\section*{Crosstalk on two coupled RC lines}

\subsection*{Problem 1: the equations of the pair}

Two identical parallel lines of length $\ell$ each have total resistance $R$ and total capacitance $C$ to ground. The total capacitance between them is $C_c$. All three are spread evenly along the length. Find the equations for the voltages $v_1(x,t)$ on the aggressor and $v_2(x,t)$ on the victim, with inductance and leakage left out and the capacitances constant.

\textbf{Solution.}

\textbf{Lecturer:} Put the drivers at $x=0$ and the open ends at $x=\ell$, and count the currents $i_1,i_2$ positive toward larger $x$. Per unit length we have $r=R/\ell$, $c=C/\ell$ and $c_c=C_c/\ell$. What happens to $i_1$ over a short piece of line?

\textbf{Student:} It loses the current that charges the capacitance to ground. Does the neighbour's voltage enter as well?

\textbf{Lecturer:} It does, because the charge on the coupling capacitance depends on $v_1-v_2$. Ohm's law and charge conservation give
\begin{equation}
\frac{\partial v_1}{\partial x}=-r\,i_1,\qquad
\frac{\partial i_1}{\partial x}=-c\,\frac{\partial v_1}{\partial t}-c_c\,\frac{\partial (v_1-v_2)}{\partial t}.
\end{equation}
Differentiate the first relation with respect to $x$, insert the second, and measure position by $\xi=x/\ell$. The factor $\ell^2$ turns $rc$ into $RC$ and $rc_c$ into $RC_c$. Exchanging the labels gives the victim's equation:
\begin{equation}
\begin{array}{rcl}
\displaystyle\frac{\partial^2 v_1}{\partial \xi^2}&=&\displaystyle R(C+C_c)\frac{\partial v_1}{\partial t}-RC_c\frac{\partial v_2}{\partial t},\\[\bigskipamount]
\displaystyle\frac{\partial^2 v_2}{\partial \xi^2}&=&\displaystyle R(C+C_c)\frac{\partial v_2}{\partial t}-RC_c\frac{\partial v_1}{\partial t}.
\end{array}
\label{eq:pair}
\end{equation}

\textbf{Student:} The victim's driver holds it at zero. Why not set $v_2=0$ everywhere and give the aggressor the capacitance $C+C_c$?

\textbf{Lecturer:} Try it in the second line of (\ref{eq:pair}). With $v_2=0$ for all $\xi$ and $t$, what remains is $RC_c\,\partial v_1/\partial t=0$. The aggressor could then not move. The driver fixes $v_2$ at $\xi=0$, and the rest of the victim is connected to that point through resistance.

\subsection*{Problem 2: two independent modes}

Find combinations of $v_1$ and $v_2$ that obey separate equations. Both lines start at zero volts. At $t=0$ an ideal driver steps the aggressor's near end to $V$, while another ideal driver keeps the victim's near end at zero. State the boundary conditions of the combinations.

\textbf{Solution.}

\textbf{Lecturer:} The lines are identical, so exchanging them leaves the pair of equations unchanged. That suggests the sum and the difference,
\begin{equation}
s=v_1+v_2,\qquad d=v_1-v_2.
\end{equation}
Add the two lines of (\ref{eq:pair}), then subtract them:
\begin{equation}
\frac{\partial^{2}s}{\partial \xi^2}=RC\,\frac{\partial s}{\partial t},\qquad
\frac{\partial^{2}d}{\partial \xi^2}=R(C+{2}C_c)\,\frac{\partial d}{\partial t}.
\label{eq:modes}
\end{equation}

\textbf{Student:} There is one coupling capacitance. Why does it count twice?

\textbf{Lecturer:} Take the pure difference mode, with $v_2=-v_1$. When $v_1$ rises by a small amount $\delta$, the voltage across the coupling capacitance rises by $2\delta$. The aggressor must supply the charge ${2}C_c\delta$ to it. In the pure sum mode $v_1=v_2$, that voltage stays at zero and $C_c$ takes no charge.

\textbf{Student:} Separate equations do not help if the boundary conditions mix the modes again. Do they?

\textbf{Lecturer:} Check both ends. At the drivers $v_1=V$ and $v_2=0$, so
\begin{equation}
s(0,t)=V,\qquad d(0,t)=V\qquad (t>0).
\end{equation}
At the open ends both currents vanish, hence both slopes vanish, and so do the slopes of $s$ and $d$. Both modes start at zero. Each mode is therefore a single RC line driven by a step $V$, and the two differ in their time constants,
\begin{equation}
T_s=RC,\qquad T_d=R(C+{2}C_c).
\end{equation}

\subsection*{Problem 3: the step response of one line}

With time in units of the line's own time constant, the normalised voltage $u(\xi,\tau)$ obeys $\partial u/\partial\tau=\partial^2u/\partial\xi^2$, with $u(0,\tau)=1$, zero slope at $\xi=1$ and $u(\xi,0)=0$. Find the far-end response $f(\tau)=u(1,\tau)$.

\textbf{Solution.}

\textbf{Lecturer:} Work with what is still missing, $w=1-u$. It vanishes at $\xi=0$, has zero slope at $\xi=1$ and starts at 1. Which separated solutions fit?

\textbf{Student:} The function $\sin(a\xi)\,e^{-a^2\tau}$ solves the equation and vanishes at the driver. The open end demands $\cos a=0$.

\textbf{Lecturer:} So $a_n=(2n+1)\pi/2$ with $n=0,1,2,\dots$ These sines are orthogonal on $0<\xi<1$, and the integral of each square is $1/2$. The coefficients of the starting value 1 are
\begin{equation}
b_n=2\int_0^1\sin(a_n\xi)\,d\xi=\frac{2}{a_n}=\frac{4}{(2n+1)\pi}.
\end{equation}
At the far end $\sin a_n=(-1)^n$, which gives
\begin{equation}
f(\tau)=1-\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,
\exp\!\left[-\frac{(2n+1)^2\pi^2\tau}{4}\right]\qquad(\tau>0).
\label{eq:f}
\end{equation}

\textbf{Student:} Does it start at zero, as it should?

\textbf{Lecturer:} As $\tau\to0$ the sum tends to $1-1/3+1/5-\dots=\pi/4$, so $f\to0$. As $\tau\to\infty$ each exponential dies out and $f\to1$.

\subsection*{Problem 4: the victim's far-end noise}

Combine the modes to find the noise $v_N(t)$ at the victim's open end.

\textbf{Solution.}

\textbf{Lecturer:} At the far end the sum is $Vf(t/T_s)$ and the difference is $Vf(t/T_d)$. Since $v_2=(s-d)/2$,
\begin{equation}
v_N(t)=\frac{V}{2}\left[f\!\left(\frac{t}{RC}\right)-f\!\left(\frac{t}{R(C+{2}C_c)}\right)\right].
\label{eq:noise}
\end{equation}

\textbf{Student:} Each mode ends at $V$. Should the victim not keep some of that voltage?

\textbf{Lecturer:} Both modes end at the same value, so their difference ends at zero. The victim's driver removes the coupled charge through the line. The noise lives in the interval when the sum mode has run ahead of the difference mode.

\textbf{Student:} And if the aggressor falls, or the victim is held high?

\textbf{Lecturer:} The equations are linear. A falling step replaces $V$ by $-V$ and reverses the noise. A victim resting at a constant voltage adds that constant to its waveform, and (\ref{eq:noise}) is then the deviation from it.

\subsection*{Problem 5: one peak}

Let $k=1+{2}C_c/C$ with $C_c>0$. Show that the noise is positive for $t>0$ and has a single peak, lower than $V/2$.

\textbf{Solution.}

\textbf{Lecturer:} With $\tau=t/(RC)$ the noise is $(V/2)\,h(\tau)$, where
\begin{equation}
h(\tau)=f(\tau)-f(\tau/k),\qquad k>1.
\label{eq:h}
\end{equation}
If $f$ rises steadily, $h$ is positive.

\textbf{Student:} The series has alternating signs. How do you know that it rises?

\textbf{Lecturer:} Differentiate it and use Jacobi's identity, valid for $|q|<1$,
\begin{equation}
\sum_{n=0}^{\infty}(-1)^n(2n+1)\,q^{n(n+1)/2}=\prod_{m=1}^{\infty}(1-q^m)^3 .
\end{equation}
Since $(2n+1)^2/4=1/4+n(n+1)$, the choice $q=e^{-2\pi^2\tau}$ gives
\begin{equation}
f'(\tau)=\pi\,e^{-\pi^2\tau/4}\prod_{m=1}^{\infty}\left(1-e^{-2\pi^{2}m\tau}\right)^3>0 .
\label{eq:fp}
\end{equation}
So $f$ climbs from 0 to 1, and $h>0$. Also $h<1$, because $f(\tau)<1$ and $f(\tau/k)>0$. As $h$ vanishes at both ends of the time axis, it has a maximum, and the noise there is below $V/2$.

\textbf{Student:} That gives me a peak. Why not two?

\textbf{Lecturer:} Define $g(\tau)=\tau f'(\tau)$. Then $\tau h'(\tau)=g(\tau)-g(\tau/k)$, so a stationary point needs $g(\tau)/g(\tau/k)=1$. From (\ref{eq:fp}),
\begin{equation}
L(\tau)=\tau\,\frac{g'(\tau)}{g(\tau)}
=1-\frac{\pi^2\tau}{4}+3\sum_{m=1}^{\infty}\frac{y_m}{e^{y_m}-1},\qquad y_m=2\pi^{2}m\tau .
\end{equation}
The function $y/(e^y-1)$ decreases for $y>0$, so $L$ decreases. Therefore
\begin{equation}
\tau\,\frac{d}{d\tau}\ln\frac{g(\tau)}{g(\tau/k)}=L(\tau)-L(\tau/k)<0 .
\end{equation}
The ratio falls steadily and can pass through 1 once. That passage is the peak.

\subsection*{Problem 6: what length changes}

Keep the cross-section and the spacing fixed and vary $\ell$. Find how the height of the peak, its time and the area under the noise pulse depend on length.

\textbf{Solution.}

\textbf{Student:} A longer pair has more coupling capacitance. Surely the peak must grow?

\textbf{Lecturer:} It also has more capacitance to ground, in the same proportion:
\begin{equation}
k=1+\frac{{2}C_c}{C}=1+\frac{2c_c}{c}.
\end{equation}
The height is $V/2$ times the maximum of $h$, and $h$ contains no parameter except $k$. Length has dropped out. If the maximum lies at $\tau_p(k)$, then
\begin{equation}
v_{\max}=\frac{V}{2}\,h(\tau_p),\qquad t_p=\tau_p\,RC=\tau_p\,rc\,\ell^2 .
\label{eq:peak}
\end{equation}
The whole waveform keeps its shape and height and stretches in time as $\ell^2$.

\textbf{Student:} Then where does the extra coupled charge show up?

\textbf{Lecturer:} In the area. Return to $w=1-u$ and let $W(\xi)$ be its integral over all $\tau$. Integrating $\partial w/\partial\tau=\partial^2w/\partial\xi^2$ over time gives $W''=-1$, since $w$ falls from 1 to 0. With $W(0)=0$ and $W'(1)=0$ we get $W=\xi-\xi^2/2$, and so
\begin{equation}
\int_0^\infty[1-f(\tau)]\,d\tau=W(1)=\frac12 .
\end{equation}
A mode with time constant $T$ therefore contributes $T/2$, and
\begin{equation}
\int_0^\infty v_N\,dt=\frac V2\left(\frac{T_d}{2}-\frac{T_s}{2}\right)=\frac{V R C_c}{2}
=\frac{V r c_c\,\ell^2}{2}.
\label{eq:area}
\end{equation}
Doubling the length makes the area four times as large, all of it through duration.

\textbf{Student:} So what does lower the peak?

\textbf{Lecturer:} A smaller $k$. At each fixed $\tau$, lowering $k$ raises $f(\tau/k)$, because $f$ increases. That lowers $h$ at every time, and its maximum with it.

\subsection*{Problem 7: a formula for a quick estimate}

Keep the $n=0$ term of (\ref{eq:f}) and find the resulting time and height of the peak.

\textbf{Solution.}

\textbf{Lecturer:} The constants cancel in the difference, leaving
\begin{equation}
v_N\approx\frac{2}{\pi}V\left[e^{-\pi^2\tau/(4k)}-e^{-\pi^2\tau/4}\right].
\end{equation}
Setting the derivative to zero gives $e^{-\pi^2\tau/(4k)}=k\,e^{-\pi^2\tau/4}$. Take logarithms, then insert the result:
\begin{equation}
\tau_p\approx\frac{4}{\pi^2}\,\frac{k\ln k}{k-1},\qquad
v_{\max}\approx\frac{2}{\pi}V\,\frac{k-1}{k}\,k^{-1/(k-1)} .
\label{eq:est}
\end{equation}

\textbf{Student:} Let $k$ grow without limit. Your estimate tends to $(2/\pi)V$, which is above the bound $V/2$ from Problem 5. Which one is wrong?

\textbf{Lecturer:} The estimate. In that limit $\tau_p/k$ tends to zero, so the difference mode is evaluated at its very start. There the retained term gives $1-4/\pi$ instead of $f=0$. For a given $k$, compare the estimate with the maximum computed from the series.

\subsection*{Problem 8: adjacent polysilicon lines}

Two parallel polysilicon lines are 100 $\mu$m long and 0.2 $\mu$m wide. As a model, assume a sheet resistance of 10 $\Omega$ per square, a ground capacitance of 0.08 fF/$\mu$m per line and a coupling capacitance of 0.06 fF/$\mu$m. The aggressor steps by 1 V, and the victim's noise must stay below 0.15 V. The drivers are ideal and the far ends open. Does the pair pass? If not, compare two changes: halving the length, and a wider spacing that is assumed to halve $c_c$ and leave $c$ as it is.

\textbf{Solution.}

\textbf{Student:} The resistance is the sheet resistance times length over width, which is 5 k$\Omega$. The capacitances are $C=$ 8 fF and $C_c=$ 6 fF.

\textbf{Lecturer:} Then $RC$ is 40 ps and $k$ is 2.50. Solve $h'(\tau)=0$ with the series for $f$.

\textbf{Student:} The root is $\tau_p=$ 0.633. By (\ref{eq:peak}) the peak comes 25.3 ps after the step and reaches 0.207 V. The quick estimate (\ref{eq:est}) gives 0.207 V. The pair fails.

\textbf{Lecturer:} What does halving the length buy?

\textbf{Student:} I wanted to say half the noise, but $k$ has not changed. The peak is still 0.207 V. It now comes after 6.33 ps, and the area (\ref{eq:area}) falls from 15 V\,ps to 3.75 V\,ps. A limit on the peak voltage is still violated.

\textbf{Lecturer:} And the wider spacing, at the original length?

\textbf{Student:} Halving $c_c$ lowers $k$ to 1.75. The same procedure gives $\tau_p=$ 0.536 and a peak of 0.129 V, below the limit. So in this model the wider spacing passes and the shorter line does not.

\textbf{Lecturer:} The reason is visible in (\ref{eq:noise}). Shortening the pair divides both time constants by the same factor, so the modes stay equally far apart in relative terms. Wider spacing brings $T_d$ closer to $T_s$, and the victim's noise is half the difference between the two modes.

How does each change alter the noise pulse as a whole? The plot shows $v_N(t)$ on a logarithmic time axis for the original pair and for each change made alone, with the step of 1 V, the line width, the sheet resistance and $c$ held fixed. Halving the length moves the pulse to earlier times with its shape and height unchanged, while halving $c_c$ brings its peak below the limit of 0.15 V.

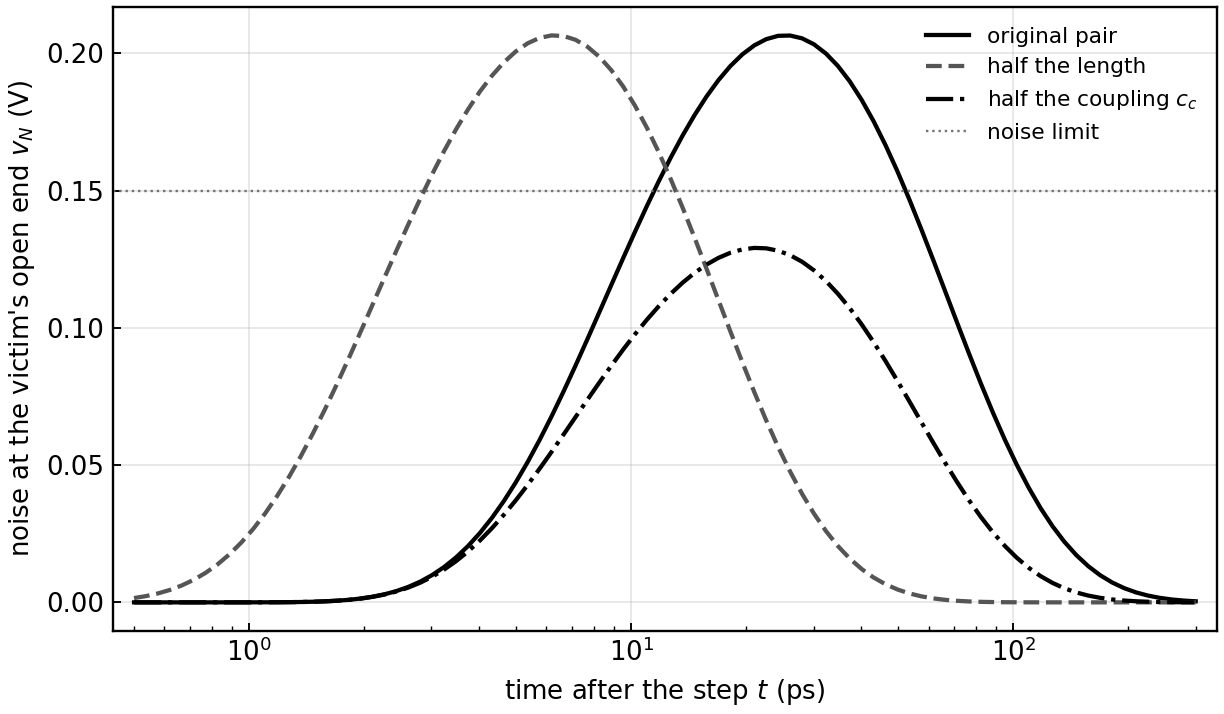

